\section*{Appendix: Barrier resonances as poles of the $S$ matrix}

A particle of mass $m$ moves in one dimension in a real potential $V(x)$ that has a maximum $V_0$ at $x=0$. The barrier frequency $\omega>0$ is defined by $m\omega^2=-V''(0)$, and a stationary state depends on the time $\tau$ through $e^{-iE\tau/\hbar}$. A wave of unit amplitude incident on the barrier has transmission amplitude $t$ and reflection amplitude $\rho$, both normalised to flux, so that the transmission probability at real energy is $P=|t|^2$. For a symmetric barrier the $S$ matrix has the eigenvalues $\rho+t$ (even waves) and $\rho-t$ (odd waves).

A resonance is a pole of these amplitudes, continued analytically from real energies. Dividing the scattering state by $t$ shows that the incident wave drops out at a pole, leaving a solution that runs away from the barrier on both sides. We write its energy as
\begin{equation}
E_n=\mathcal{E}_n-\tfrac{i}{2}\gamma_n ,\qquad n=0,1,2,\dots,
\end{equation}
with position $\mathcal{E}_n$ and full width $\gamma_n$. Its density decays as $e^{-\gamma_n\tau/\hbar}$, with lifetime $\hbar/\gamma_n$. Throughout, $\nu=n+\tfrac12$ and $\Gamma$ is the gamma function.

\subsection*{Problem 1. The parabolic barrier}

Find the transmission amplitude of $V=V_0-\tfrac12m\omega^2x^2$, its poles and the outgoing solutions that belong to them.

\paragraph{Solution.} With $\xi=(m\omega/\hbar)^{1/2}x$ and $\epsilon=(E-V_0)/\hbar\omega$, the Schr\"odinger equation is
\begin{equation}
\psi''+(\xi^2+2\epsilon)\psi=0 .
\end{equation}
At large $|\xi|$ its solutions are combinations of $w_\pm=|\xi|^{-1/2\pm i\epsilon}e^{\pm i\xi^2/2}$. On either side $w_+$ travels away from the barrier and $w_-$ towards it, and for real $\epsilon$ they carry fluxes of equal magnitude. The substitution $\zeta=\sqrt2\,e^{-i\pi/4}\xi$ gives Weber's equation, $\psi_{\zeta\zeta}+(\sigma+\tfrac12-\zeta^2/4)\psi=0$, with $\sigma=i\epsilon-\tfrac12$. Its solution $D_\sigma(\zeta)$, the parabolic cylinder function, behaves as $\zeta^\sigma e^{-\zeta^2/4}\propto w_+$ for $\xi\to+\infty$, where $\arg\zeta=-\pi/4$. For $\xi\to-\infty$, where $\arg\zeta=3\pi/4$,
\begin{equation}
D_\sigma(\zeta)\sim\zeta^\sigma e^{-\zeta^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\sigma)}\,e^{i\pi\sigma}\zeta^{-\sigma-1}e^{\zeta^2/4}.
\end{equation}
The second term is the incident wave. The coefficient of $w_+$ on the right, divided by that of $w_-$ on the left, is
\begin{equation}
t=\frac{2^{i\epsilon}e^{\pi\epsilon/2}}{\sqrt{2\pi}}\,\Gamma(\tfrac12-i\epsilon),\qquad P=\frac{1}{1+e^{-2\pi\epsilon}},
\label{eq:tpar}
\end{equation}
where $|\Gamma(\tfrac12-i\epsilon)|^2=\pi/\cosh\pi\epsilon$ was used for $P$. The poles of $t$ are those of the gamma function, at $\tfrac12-i\epsilon=-n$:
\begin{equation}
E_n=V_0-i\hbar\omega\left(n+\tfrac12\right).
\label{eq:Epar}
\end{equation}
All have the position $V_0$, and their widths are $(2n+1)\hbar\omega$. At a pole $\sigma=n$, and $D_n$ reduces to a Hermite polynomial times a Gaussian:
\begin{equation}
\psi_n\propto H_n(e^{-i\pi/4}\xi)\,e^{i\xi^2/2}.
\label{eq:psin}
\end{equation}

\subsection*{Problem 2. The thermal rate from the lowest pole}

Let $\beta=1/k_BT$ and let $Q_r$ be the reactant partition function. The rate constant is $J/(2\pi\hbar Q_r)$, with $J=\int P(E)\,e^{-\beta E}\,dE$. Evaluate $J$ for the parabolic barrier, for which the integral covers the whole real axis.

\paragraph{Solution.} The integrand falls as $e^{-\beta E}$ for $E\to+\infty$ and behaves as $e^{(2\pi/\hbar\omega-\beta)E}$ for $E\to-\infty$. Convergence therefore requires $0<\beta\hbar\omega<2\pi$. The function $P$ of Eq.~\eqref{eq:tpar} has the period $i\hbar\omega$. The strip $-\hbar\omega<\mathrm{Im}\,E<0$ contains one of its poles, $E_0$, with residue $\hbar\omega/2\pi$. We integrate clockwise round this strip. The ends contribute nothing under the convergence condition, and the lower edge contributes $-e^{i\beta\hbar\omega}J$, so that
\begin{equation}
\left(1-e^{i\beta\hbar\omega}\right)J=-i\hbar\omega\,e^{-\beta E_0}.
\end{equation}
Classical transition-state theory replaces $P$ by a unit step at $V_0$ and gives $J_{\rm cl}=e^{-\beta V_0}/\beta$. Inserting $E_0=V_0-i\hbar\omega/2$ yields the tunnelling factor
\begin{equation}
\frac{J}{J_{\rm cl}}=\frac{\beta\hbar\omega/2}{\sin(\beta\hbar\omega/2)},\qquad T>T_c=\frac{\hbar\omega}{2\pi k_B}.
\label{eq:Tc}
\end{equation}
The width $\gamma_0=\hbar\omega$ of the lowest pole thus sets both this factor and the crossover temperature $T_c$ at which it diverges.

\subsection*{Problem 3. The $S$ matrix of the $\mathrm{sech}^2$ barrier}

Find $t$, $\rho$ and $P$ for $V=V_0\,\mathrm{sech}^2(ax)$ with $a>0$. Use $E=\hbar^2k^2/2m$ and
\begin{equation}
E_a=\frac{\hbar^2a^2}{2m},\quad g=\frac{V_0}{E_a}=\frac{2mV_0}{(\hbar a)^2},\quad \kappa=\frac ka,\quad \lambda=\sqrt{g-\tfrac14},
\end{equation}
and assume $g>\tfrac14$, so that $\lambda$ is real and positive.

\paragraph{Solution.} With $y=ax$ the equation is $\psi''+(\kappa^2-g\,\mathrm{sech}^2y)\psi=0$. Put $\psi=e^{i\kappa y}F(u)$ with $u=1/(1+e^{2y})$. Since $du/dy=-2u(1-u)$ and $\mathrm{sech}^2y=4u(1-u)$,
\begin{equation}
u(1-u)F''+(1-i\kappa-2u)F'-gF=0 .
\end{equation}
This is the hypergeometric equation. The solution that tends to $e^{i\kappa y}$ for $y\to+\infty$, where $u\to0$, has $F={}_2F_1(\tfrac12+i\lambda,\tfrac12-i\lambda;1-i\kappa;u)$. For $y\to-\infty$ we have $1-u\simeq e^{2y}$, and Gauss's connection formula between $u=0$ and $u=1$ gives
\begin{equation}
\psi\to\frac{\Gamma(1-i\kappa)\Gamma(-i\kappa)\,e^{i\kappa y}}{\Gamma(\frac12+i\lambda-i\kappa)\Gamma(\frac12-i\lambda-i\kappa)}+\frac{\Gamma(1-i\kappa)\Gamma(i\kappa)\,e^{-i\kappa y}}{\Gamma(\frac12+i\lambda)\Gamma(\frac12-i\lambda)}.
\end{equation}
The two coefficients are $1/t$ and $\rho/t$. The reflection formula of the gamma function simplifies the second, and
\begin{equation}
t=\frac{\Gamma(\frac12+i\lambda-i\kappa)\,\Gamma(\frac12-i\lambda-i\kappa)}{\Gamma(-i\kappa)\,\Gamma(1-i\kappa)},\qquad \frac{\rho}{t}=-i\,\frac{\cosh\pi\lambda}{\sinh\pi\kappa}.
\label{eq:tsech}
\end{equation}
Flux conservation, $|t|^2+|\rho|^2=1$, then gives
\begin{equation}
P=\frac{\sinh^2\pi\kappa}{\sinh^2\pi\kappa+\cosh^2\pi\lambda}=\frac{\sinh^2\pi\kappa}{\cosh\pi(\kappa-\lambda)\,\cosh\pi(\kappa+\lambda)}.
\label{eq:Psech}
\end{equation}
The first form rises monotonically with $\kappa>0$, so the transmission probability is a smooth step without a resonance peak.

\subsection*{Problem 4. Anharmonic shift of position and width}

Locate the poles of Eq.~\eqref{eq:tsech}, assign their parity, and compare them with those of the parabola of the same height and curvature.

\paragraph{Solution.} The numerator of $t$ has simple poles at $\tfrac12\pm i\lambda-i\kappa=-n$. They lie off the imaginary $\kappa$ axis because $\lambda>0$, whereas the poles of the denominator lie on it, so none is cancelled. Hence
\begin{equation}
k_n=a\left[\pm\left(\frac{2mV_0}{(\hbar a)^2}-\frac14\right)^{1/2}-i\left(n+\tfrac12\right)\right],\qquad E_n=\frac{\hbar^2k_n^2}{2m}.
\label{eq:kn}
\end{equation}
The two signs are mirror images under $k\to-k^*$ and give complex conjugate energies. The upper sign gives the decaying states, $\mathrm{Im}\,E_n<0$, and we keep it from here on. For it $\sinh\pi\kappa_n=-i(-1)^n\cosh\pi\lambda$, so $\rho/t=(-1)^n$ at the pole. Poles of even $n$ therefore belong to the eigenvalue $\rho+t$ and those of odd $n$ to $\rho-t$, matching the parity of the functions \eqref{eq:psin}.

The curvature at the top is $m\omega^2=2V_0a^2$, so that $\hbar\omega=2E_a\sqrt g$ and $E_a=(\hbar\omega)^2/4V_0$. Separating the real and imaginary parts of $E_n=E_a(\lambda-i\nu)^2$ gives
\begin{equation}
\mathcal{E}_n=V_0-\frac{(\hbar\omega)^2}{4V_0}\left(\nu^2+\tfrac14\right),\qquad \gamma_n=2\nu\hbar\omega\left[1-\left(\frac{\hbar\omega}{4V_0}\right)^2\right]^{1/2}.
\label{eq:shift}
\end{equation}
No expansion has been made: these formulas hold for every $n$ and every $g>\tfrac14$, that is, for $\hbar\omega<4V_0$. Each position lies below the barrier top by an amount quadratic in $\nu$, and all widths are reduced by one common factor.

For $V_0\to\infty$ at fixed $\omega$ and $n$, Eq.~\eqref{eq:shift} returns Eq.~\eqref{eq:Epar}. In the same limit at fixed $\epsilon$, $\kappa-\lambda\to\epsilon$ while $\kappa+\lambda\to\infty$. The second form in Eq.~\eqref{eq:Psech} then becomes $e^{\pi\epsilon}/(2\cosh\pi\epsilon)$, which is the probability \eqref{eq:tpar}.

\subsection*{Problem 5. A barrier of general shape}

Let $V$ be analytic near its maximum, with derivatives $V_j=V^{(j)}(0)$ and $V_2=-m\omega^2$. Find the poles that develop from Eq.~\eqref{eq:Epar}, as a formal series in $\hbar$ through order $\hbar^2$, at fixed $n$ and fixed potential.

\paragraph{Solution.} The rotation $x=e^{i\pi/4}q$ turns the outgoing functions \eqref{eq:psin} into the square-integrable eigenfunctions of the harmonic oscillator $H_{\rm osc}$ of mass $m$, frequency $\omega$ and coordinate $q$. The Hamiltonian becomes
\begin{equation}
H=V_0-iH_{\rm osc}+e^{3i\pi/4}\frac{V_3}{6}q^3-\frac{V_4}{24}q^4+\cdots .
\end{equation}
The size of $q$ is $d=(\hbar/m\omega)^{1/2}$, and odd powers of $d$ drop out of the energy by parity. Order $\hbar^2$ therefore collects the quartic term in first order and the cubic term in second order. The oscillator matrix elements are
\begin{equation}
\begin{aligned}
\langle n|q^4|n\rangle&=\tfrac32d^4\left(\nu^2+\tfrac14\right),\\
\langle n+1|q^3|n\rangle^2&=\tfrac98d^6(n+1)^3,\\
\langle n+3|q^3|n\rangle^2&=\tfrac18d^6(n+1)(n+2)(n+3).
\end{aligned}
\end{equation}
Summing over the intermediate states $j=n\pm1,\,n\pm3$ gives
\begin{equation}
\sum_{j\ne n}\frac{\langle j|q^3|n\rangle^2}{n-j}=-\frac{15}{4}\,d^6\left(\nu^2+\frac{7}{60}\right).
\end{equation}
The energy denominators are $-i\hbar\omega(n-j)$, and their factor $-i$ cancels the squared phase $e^{3i\pi/2}=-i$ of the cubic term. Adding both contributions and using $m\omega^2=-V_2$, we obtain
\begin{equation}
E_n=V_0-i\hbar\omega\nu+\frac{\hbar^2}{m}\left[\frac{V_4}{16V_2}\left(\nu^2+\frac14\right)-\frac{5V_3^2}{48V_2^2}\left(\nu^2+\frac{7}{60}\right)\right]+O(\hbar^3).
\label{eq:gen}
\end{equation}
The term of order $\hbar^2$ is real: it moves the positions and leaves the widths unchanged. For the $\mathrm{sech}^2$ barrier $V_3=0$ and $V_4/V_2=-8a^2$, so this term is $-E_a(\nu^2+\tfrac14)$, in agreement with Eq.~\eqref{eq:shift}.

\subsection*{Problem 6. The centrifugal barrier}

Two atoms of reduced mass $m$ collide in the partial wave $\ell\ge1$. Take as the model
\begin{equation}
V(r)=\frac{\hbar^2L}{2mr^2}-\frac{C_6}{r^6},\qquad L=\ell(\ell+1),\qquad C_6>0,
\end{equation}
with complete capture: no flux that has crossed the barrier inwards returns. Find the poles of the $\mathrm{sech}^2$ barrier of the same height and curvature, and compare them with Eq.~\eqref{eq:gen} applied to $V(r)$.

\paragraph{Solution.} Define the length $b=(2mC_6/\hbar^2)^{1/4}$ and the energy $E_b=\hbar^2/2mb^2$. Capture selects the radial function that behaves as $r^{3/2}\exp(ib^2/2r^2)$ for $r\to0$, whose flux points inwards. The partial-wave $S$ matrix is then, up to a sign, the amplitude for reflection from outside. Its poles are again solutions that run away from the barrier on both sides.

The condition $V'(R)=0$ puts the top at $R=b(3/L)^{1/4}$. With $s=r/R$,
\begin{equation}
V=BL\,f(s),\qquad f(s)=\frac1{s^2}-\frac1{3s^6},\qquad B=\frac{\hbar^2}{2mR^2}=E_b\sqrt{L/3}.
\label{eq:B}
\end{equation}
At $s=1$ we have $f=\tfrac23$, $f''=-8$, $f'''=88$ and $f''''=-888$. It follows that
\begin{equation}
V_0=\tfrac23BL,\qquad \hbar\omega=4B\sqrt L .
\label{eq:top}
\end{equation}
Matching the curvature, $2V_0a^2=8BL/R^2$, gives $a^2=6/R^2$, $E_a=6B$ and $g=L/9$. The condition $g>\tfrac14$ is met for $\ell\ge2$, and Eq.~\eqref{eq:kn} gives
\begin{equation}
\frac{E_n^{\rm sech}}{B}=\frac23L-6\nu^2-\frac32-4i\nu\sqrt{L-\tfrac94}.
\label{eq:match}
\end{equation}

In the radial equation divided by $BL$, the second derivative with respect to $s$ carries the factor $1/L$. The series in $\hbar$ is therefore a series in $L^{-1/2}$. Inserting $V_3/V_2=-11/R$ and $V_4/V_2=111/R^2$ in Eq.~\eqref{eq:gen} gives, for $L\to\infty$ at fixed $n$,
\begin{equation}
\frac{E_n}{B}=\frac23L-\frac{34}{3}\nu^2+\frac{19}{36}-4i\nu\sqrt L+O(L^{-1/2}).
\label{eq:cent}
\end{equation}
The terms in $L$ and $\sqrt L$ agree with those of Eq.~\eqref{eq:match}. The positions differ at the next order:
\begin{equation}
\mathcal{E}_n-\mathcal{E}_n^{\rm sech}=B\left(\frac{73}{36}-\frac{16}{3}\nu^2\right).
\end{equation}
This is positive for $n=0$ and negative for $n\ge1$. Height and curvature thus fix the parabolic poles but do not determine their anharmonic shift, which depends on $V_3$ and $V_4$ as well.

\subsection*{Problem 7. Width of the lowest centrifugal pole}

Carry the series for $E_0$ one order further, to obtain the first correction to its width.

\paragraph{Solution.} The function $\psi_0$ of Eq.~\eqref{eq:psin} has no zero. We therefore write $\psi=\exp(i\int p\,ds)$ and require $p$ to be regular at the barrier top. With $\Lambda=\sqrt L$ and $\eta=E_0/B$, the radial equation becomes the Riccati equation
\begin{equation}
p^2-ip'=\eta-\Lambda^2f(s).
\end{equation}
Insert $p=\Lambda p_0+p_1+p_2/\Lambda+\cdots$ and $\eta=\tfrac23\Lambda^2+\Lambda\eta_1+\eta_2+\eta_3/\Lambda+\cdots$. The leading order is $p_0^2=\tfrac23-f$, with the root
\begin{equation}
p_0=\frac{s^2-1}{s^3}\left(\frac{2s^2+1}{3}\right)^{1/2}.
\end{equation}
Its sign makes the wave travel outwards for $s>1$ and inwards for $s<1$, as the boundary conditions demand. The next three orders are
\begin{equation}
\begin{aligned}
2p_0p_1-ip_0'&=\eta_1,\\
2p_0p_2+p_1^2-ip_1'&=\eta_2,\\
2p_0p_3+2p_1p_2-ip_2'&=\eta_3.
\end{aligned}
\end{equation}
Since $p_0(1)=0$, each equation taken at $s=1$ fixes $\eta_j$, and division by $2p_0$ then gives a regular $p_j$. In powers of $z=s-1$,
\begin{equation}
\begin{aligned}
p_0&=2z-\tfrac{11}{3}z^2+\tfrac{53}{9}z^3-\tfrac{235}{27}z^4+\tfrac{982}{81}z^5+\cdots,\\
p_1&=i\left(-\tfrac{11}{6}+\tfrac{19}{18}z-\tfrac{37}{27}z^2+\tfrac{14}{9}z^3+\cdots\right),\\
p_2&=-\tfrac{61}{216}-\tfrac{97}{648}z+\cdots,
\end{aligned}
\end{equation}
and $\eta_1=-2i$, $\eta_2=-\tfrac{83}{36}$, $\eta_3=\tfrac{32}{27}i$. The first two reproduce Eq.~\eqref{eq:cent} at $\nu=\tfrac12$. The recursion makes $p_j$ and $\eta_j$ real for even $j$ and imaginary for odd $j$, so successive orders alternate between position and width:
\begin{equation}
\mathcal{E}_0=V_0-B\left[\frac{83}{36}+O(L^{-1})\right],\qquad \gamma_0=\hbar\omega\left[1-\frac{16}{27L}+O(L^{-2})\right].
\label{eq:low}
\end{equation}
The matched $\mathrm{sech}^2$ barrier gives instead the shift $-3B$ and the width factor $1-9/(8L)+O(L^{-2})$. Both barriers put the lowest resonance below the top and make it narrower than that of the parabola.

The relative corrections to the lowest pole, namely the downward shift $(V_0-\mathcal{E}_0)/V_0$ and the narrowing $1-\gamma_0/\hbar\omega$, are plotted against $\ell$, taken as continuous, for the centrifugal barrier, Eq.~\eqref{eq:low} without its remainder terms, and for the matched $\mathrm{sech}^2$ barrier, Eq.~\eqref{eq:match}. All four curves are independent of $m$ and $C_6$ and fall as $1/L$ at large $\ell$. They become parallel on the logarithmic axes, so even for $\ell\to\infty$ the matched barrier overestimates the shift by a factor 1.30 and the narrowing by a factor 1.90.

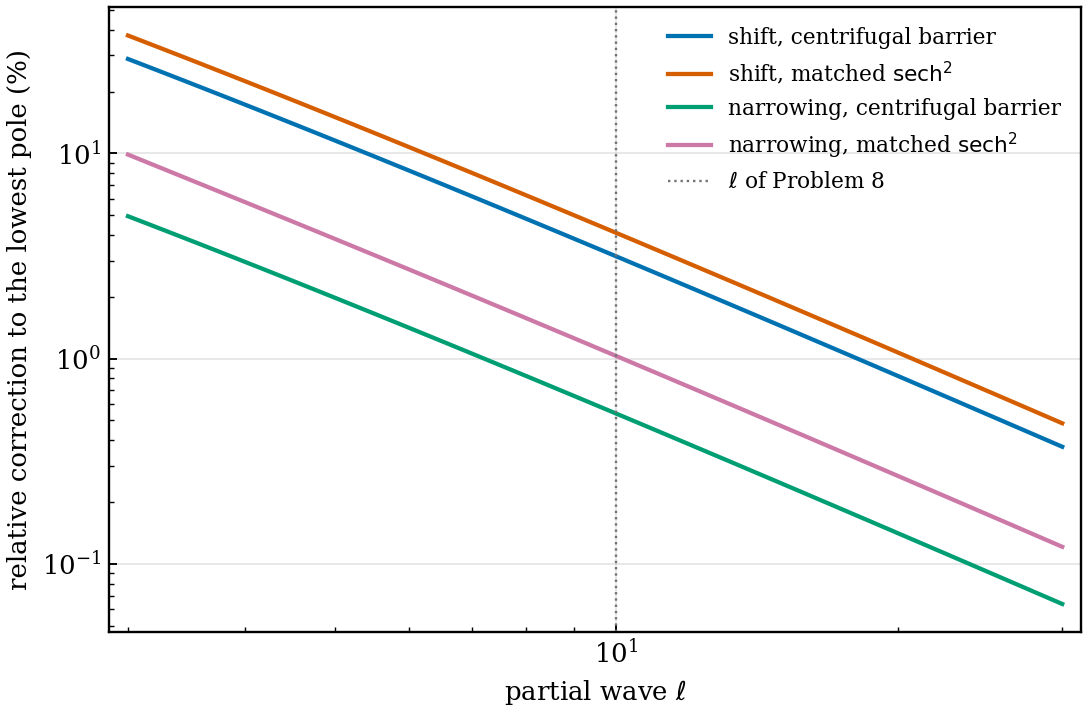

\subsection*{Problem 8. Li + Li and Na + Na}

Apply the capture model to two lithium atoms of mass 7.016 amu each and to two sodium atoms of mass 22.99 amu each. Assume the round model coefficients $C_6=$ 1400 $E_ha_0^6$ for the lithium pair and $C_6=$ 1600 $E_ha_0^6$ for the sodium pair, where $E_h$ is the hartree and $a_0$ the Bohr radius. Take a single collision channel that admits even partial waves, and find the lowest barrier resonance for $\ell=10$.

\paragraph{Solution.} The reduced mass is half the atomic mass, and $L=110$. The matched $\mathrm{sech}^2$ barrier has $g=12.2$ for both pairs, so Eq.~\eqref{eq:match} applies. Equations \eqref{eq:B} and \eqref{eq:top} give the barrier parameters, and Eq.~\eqref{eq:Tc} gives the crossover temperature of the parabola of the same curvature. All entries below belong to the model with the assumed coefficients, and Eq.~\eqref{eq:low} is used without its remainder terms.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Li + Li & Na + Na\\
\hline
$b$ (nm) & 3.44 & 4.79\\
$R$ (nm) & 1.40 & 1.95\\
$B/k_B$ (mK) & 35.3 & 5.57\\
$V_0/k_B$ (K) & 2.59 & 0.409\\
$\hbar\omega/k_B$ (K) & 1.48 & 0.234\\
$T_c$ (mK) & 236 & 37.2\\
$(\mathcal{E}_0-V_0)/k_B$ (mK), Eq.~\eqref{eq:match} & $-106$ & $-16.7$\\
$(\mathcal{E}_0-V_0)/k_B$ (mK), Eq.~\eqref{eq:low} & $-81.5$ & $-12.8$\\
$(\gamma_0-\hbar\omega)/k_B$ (mK), Eq.~\eqref{eq:match} & $-15.2$ & $-2.40$\\
$(\gamma_0-\hbar\omega)/k_B$ (mK), Eq.~\eqref{eq:low} & $-7.99$ & $-1.26$\\
\hline
\end{tabular}
\end{center}

At fixed $\ell$ every energy is a multiple of $E_b\propto m^{-3/2}C_6^{-1/2}$. The energies of the lithium model are therefore 6.34 times those of the sodium model, and the relative anharmonic corrections are the same for both. By Eq.~\eqref{eq:low} the resonance lies 3.1 per cent below the barrier top and is 0.54 per cent narrower than $\hbar\omega$. The matched $\mathrm{sech}^2$ barrier gives a downward shift larger by a factor 1.30 and a narrowing larger by a factor 1.91. To the order of Eq.~\eqref{eq:low}, the lowest poles of the two capture models are
\begin{equation}
\begin{aligned}
\text{Li + Li:}\quad E_0/k_B&=(2.51-0.737\,i)\ \mathrm{K},\\
\text{Na + Na:}\quad E_0/k_B&=(0.396-0.116\,i)\ \mathrm{K},
\end{aligned}
\end{equation}
with lifetimes $\hbar/\gamma_0$ of 5.18 ps and 32.9 ps, respectively.